# Particle pinning of a recrystallisation front

**What is balanced.** A recrystallisation front is the boundary between a growing grain and the fine-grained matrix that it consumes. Removing matrix boundaries lowers the energy and drives the front forward, while particles that the front touches hold it back. Both effects are expressed as pressures, that is, forces per unit area of the mean plane of the front. The front stops when the particles can supply the whole driving pressure.

**The premises.**

1. The particles are rigid, immobile spheres of radius $r$. A void counts as a particle if it keeps its shape, size and position.
2. Their centres are placed at random, independently of the boundaries. Their volume fraction $f$ is small, $f\ll1$, and overlaps are disregarded.
3. The front is flexible and has an isotropic energy per unit area $\gamma$, which is also its tension. The energy of the particle surface is the same against either grain.
4. The matrix boundaries have the energy per unit area $\gamma_m$ and stay in place until the front consumes them. The matrix stores no other energy, and the body is large enough for its outer surfaces to play no part.
5. The front is flat on average and spans many particles and many matrix grains. It is not released from particles by thermal activation.
6. Zener's count applies: the particles that hold the front are those whose centres lie within $r$ of its mean plane, and at breakaway each exerts the largest force of which one particle is capable.

## The force of one particle

**Why the front meets the sphere at a right angle.** Let $\alpha$ be the angle between the front and the particle surface at their line of contact. Slide this line a distance $\delta\ell$ along the surface. A strip of particle surface passes from one grain to the other, which costs nothing by premise 3. The area of the front changes by an amount of magnitude $|\cos\alpha|\,\delta\ell$ per unit length of line. In equilibrium the first-order change of energy vanishes, so $\cos\alpha=0$. The front therefore leaves the sphere along a radius.

**Where the factor $\sin2\theta$ comes from.** Put the origin at the centre of the particle and the $z$ axis along the direction of advance, and take the front to be symmetric about this axis. Let the contact circle lie at the latitude $\theta$, measured from the equator towards $+z$. Its circumference is $2\pi r\cos\theta$.

The tension pulls on each unit length of the circle with the force $\gamma$, directed along the radius of the sphere. The components perpendicular to $z$ cancel around the circle, and the component along $z$ is $\gamma\sin\theta$. The front thus pulls the particle forward, and the particle pulls the front back, with the force

$$F(\theta)=2\pi r\cos\theta\cdot\gamma\sin\theta=\pi r\gamma\sin2\theta. \tag{1}$$

**Why there is a largest force.** As the contact circle moves forward, the tension turns towards the axis, but the circle shrinks. The derivative $dF/d\theta=2\pi r\gamma\cos2\theta$ is positive below $\theta=\pi/4$ and negative above it. Hence

$$F_{\max}=\pi r\gamma. \tag{2}$$

A larger load cannot be balanced at any latitude. The energy of the particle surface does not appear in (2), so under premises 1 and 3 a void and a solid inclusion of the same radius pin equally strongly.

## From one particle to a pressure

**Why the slab is $2r$ thick.** Each particle has the volume $4\pi r^3/3$, so the number per unit volume is

$$n_V=\frac{3f}{4\pi r^3}.$$

A plane cuts a sphere if the centre lies less than $r$ in front of it or less than $r$ behind it. These centres fill a slab of thickness $2r$, and their number per unit area is

$$n_A=2r\,n_V=\frac{3f}{2\pi r^2}. \tag{3}$$

**The Zener pressure.** Premise 6 assigns the force (2) to each of the particles counted in (3):

$$P_Z=n_AF_{\max}=\frac{3f}{2\pi r^2}\,\pi r\gamma=\frac{3f\gamma}{2r}. \tag{4}$$

At fixed $f$, smaller particles pin more strongly. The force of each falls in proportion to $r$, but their number per unit area rises as $r^{-2}$.

**Why the front has to bend.** Suppose instead that the front were a rigid plane. A particle whose centre lies at the signed distance $s$ from it removes a disc of area $\pi(r^2-s^2)$. The fraction of the plane removed by all particles is, on average,

$$n_V\int_{-r}^{r}\pi\,(r^2-s^2)\,ds=n_V\,\frac{4\pi r^3}{3}=f.$$

The mean energy per unit area is then $\gamma(1-f)$ wherever the plane stands, and the mean force on it is zero: particles ahead pull it forward as much as particles behind pull it back. A net drag requires the front to deform and cling to the particles it is leaving. Premise 6 is the model's statement of this asymmetry, and the coefficient $3/2$ in (4) rests on it.

**Why $P_Z$ is a threshold.** Equation (4) gives the largest pressure that the particles can resist. Under a smaller applied pressure $P$, shared equally among them, each contact circle settles at the latitude where $n_AF(\theta)=P$, that is,

$$\sin2\theta=\frac{P}{P_Z},\qquad 0\le\theta<\frac{\pi}{4}. \tag{5}$$

On this branch a further advance of the circle raises the restraining force. The particles thus cancel any pressure below $P_Z$, and the front stays at rest.

## The driving pressure

**What $L_0$ means.** Draw straight test lines through the matrix and count their crossings with grain boundaries. The mean intercept $L_0$ is the total length of line divided by the total number of crossings, with all line directions equally represented. Let $S_V$ be the boundary area per unit volume, each boundary being counted once although two grains share it.

**Why $S_V=2/L_0$ for any grain shape.** Send a bundle of parallel lines, $\nu$ per unit cross-section, through a volume $V$. Their total length inside it is $\nu V$. A boundary element $dA$ whose normal makes the angle $\psi$ with the lines presents the projected area $|\cos\psi|\,dA$ and receives $\nu|\cos\psi|\,dA$ crossings on average. The average over all directions of the bundle is the same for every element:

$$\langle|\cos\psi|\rangle=\frac12\int_0^\pi|\cos\psi|\sin\psi\,d\psi=\frac12.$$

The total boundary area $S_VV$ therefore receives $\nu S_VV/2$ crossings. Dividing by the length $\nu V$ gives

$$\frac1{L_0}=\frac{S_V}{2}. \tag{6}$$

For a stack of cubes of edge $d$, each cube has six faces shared with neighbours, so $S_V=3/d$ and $L_0=2d/3$. The intercept and the edge length are thus different measures of grain size and cannot be exchanged in (6).

**Why a stored energy is a pressure.** When an area $A$ of the front advances by $dx$, it removes the boundaries in the volume $A\,dx$ and releases the energy $\gamma_mS_VA\,dx$. The mean area of a flat front does not change. The released energy divided by $A\,dx$ is the force per unit area:

$$P_D=\gamma_mS_V=\frac{2\gamma_m}{L_0}. \tag{7}$$

## The threshold

**The result.** The front advances if $P_D>P_Z$. By (4) and (7) it is held if

$$\frac{2\gamma_m}{L_0}\le\frac{3f\gamma}{2r}.$$

All the quantities are positive, so multiplying by $2rL_0/(3f\gamma)$ preserves the inequality:

$$L_0\ge L_c,\qquad L_c=\frac{\gamma_m}{\gamma}\,\frac{4r}{3f}. \tag{8}$$

With the further premise that the front and the matrix boundaries have the same energy, $\gamma_m=\gamma$, the energy cancels:

$$\boxed{L_c=\frac{4r}{3f}} \tag{9}$$

It is the coarse matrix that stops the front, because it stores less boundary energy per unit volume while the pinning pressure does not depend on $L_0$.

**A geometrical reading.** A test line hits a particle if the centre lies within $r$ of the line. The number of hits per unit length is $\pi r^2n_V=3f/(4r)$, which by (9) equals $1/L_c$. For equal energies, the front is therefore held when a test line meets particles at least as often as it meets matrix boundaries.

**How premise 6 enters.** If the counted particles hold at breakaway with the mean force $\eta F_{\max}$, where $0<\eta\le1$, then (4) is multiplied by $\eta$ and $L_c$ is divided by it. For the count (3), equation (8) is thus the smallest intercept at which the front can be held.

**The speed below the threshold.** Assume that a moving front has the velocity $v=M(P_D-P_Z)$, with a constant mobility $M$. Equations (4), (7) and (8) give $P_Z/P_D=L_0/L_c$. Relative to the velocity $v_0=MP_D$ without particles,

$$\frac{v}{v_0}=1-\frac{L_0}{L_c},\qquad L_0<L_c. \tag{10}$$

**A curved front.** Replace the flat front by the surface of a spherical grain of radius $R$, still spanning many particles and matrix grains. To leading order in $f$, its energy relative to the matrix is $G=4\pi R^2\gamma-\tfrac43\pi R^3P_D$. The outward pressure is

$$-\frac{1}{4\pi R^2}\frac{dG}{dR}=P_D-\frac{2\gamma}{R}.$$

Growth requires this to exceed $P_Z$, which means $2\gamma/R<(2\gamma_m/L_0)(1-L_0/L_c)$. For $L_0<L_c$ the condition becomes

$$R>R_c=\frac{\gamma}{\gamma_m}\,\frac{L_0}{1-L_0/L_c}. \tag{11}$$

The critical radius diverges as $L_0$ approaches $L_c$. For $L_0\ge L_c$ no radius satisfies the growth condition, so under (8) no such spherical grain can grow.

## Illustration: copper with voids

Take a model of plated copper with voids of radius $r$ = 10 nm at the volume fraction $f$ = 0.002, and assume $\gamma=\gamma_m$ = 0.6 J/m².

There are 4.77 × 10²⁰ voids per m³, and by (3) the front touches 9.55 × 10¹² of them per m². Each holds with a force of up to 1.88 × 10⁻⁸ N. The Zener pressure (4) is 0.180 MPa, and the threshold (9), which does not depend on the assumed energy, is

$L_c$ = 6.67 µm.

A square of front with side $L_c$ touches $n_AL_c^2=8/(3\pi f)$ = 424 voids. Two assumed matrix intercepts lie on either side of the threshold:

| Matrix | $L_0$ (µm) | $P_D$ (MPa) | $P_D/P_Z$ | Front |
|---|---|---|---|---|
| fine | 0.1 | 12 | 66.7 | advances |
| coarse | 10 | 0.120 | 0.667 | is held |

In the coarse matrix the front rests with its contact circles at the latitude 20.9°, given by (5). In the fine matrix the voids lower the velocity (10) by 1.5 per cent, and the front of this model goes on consuming the matrix.

The plot below shows the driving pressure (7) and the Zener pressure (4) against the intercept $L_0$ on logarithmic axes, for $r$ = 10 nm, $f$ = 0.002 and $\gamma=\gamma_m$ = 0.6 J/m². The driving pressure falls as $1/L_0$ and crosses the constant $P_Z$ at $L_c$ = 6.67 µm, so the front advances to the left of the crossing and is held to the right of it. The two points mark the matrices of the table: the fine one lies far above $P_Z$, the coarse one just below it.

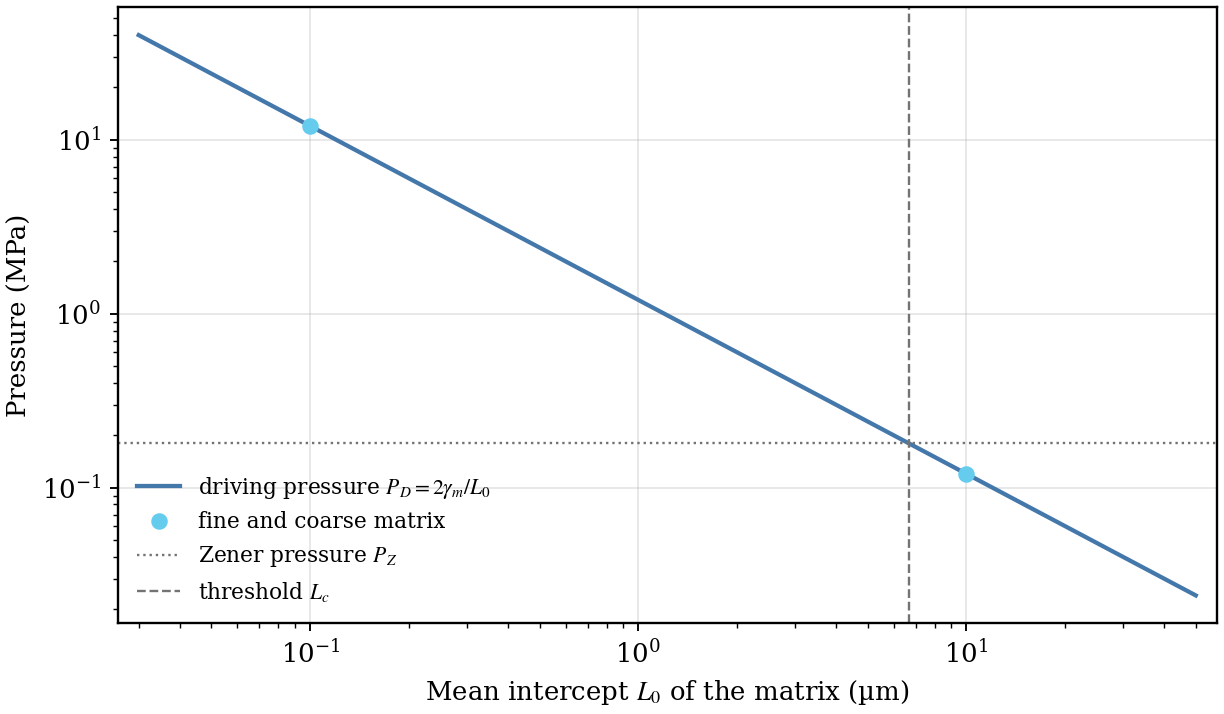

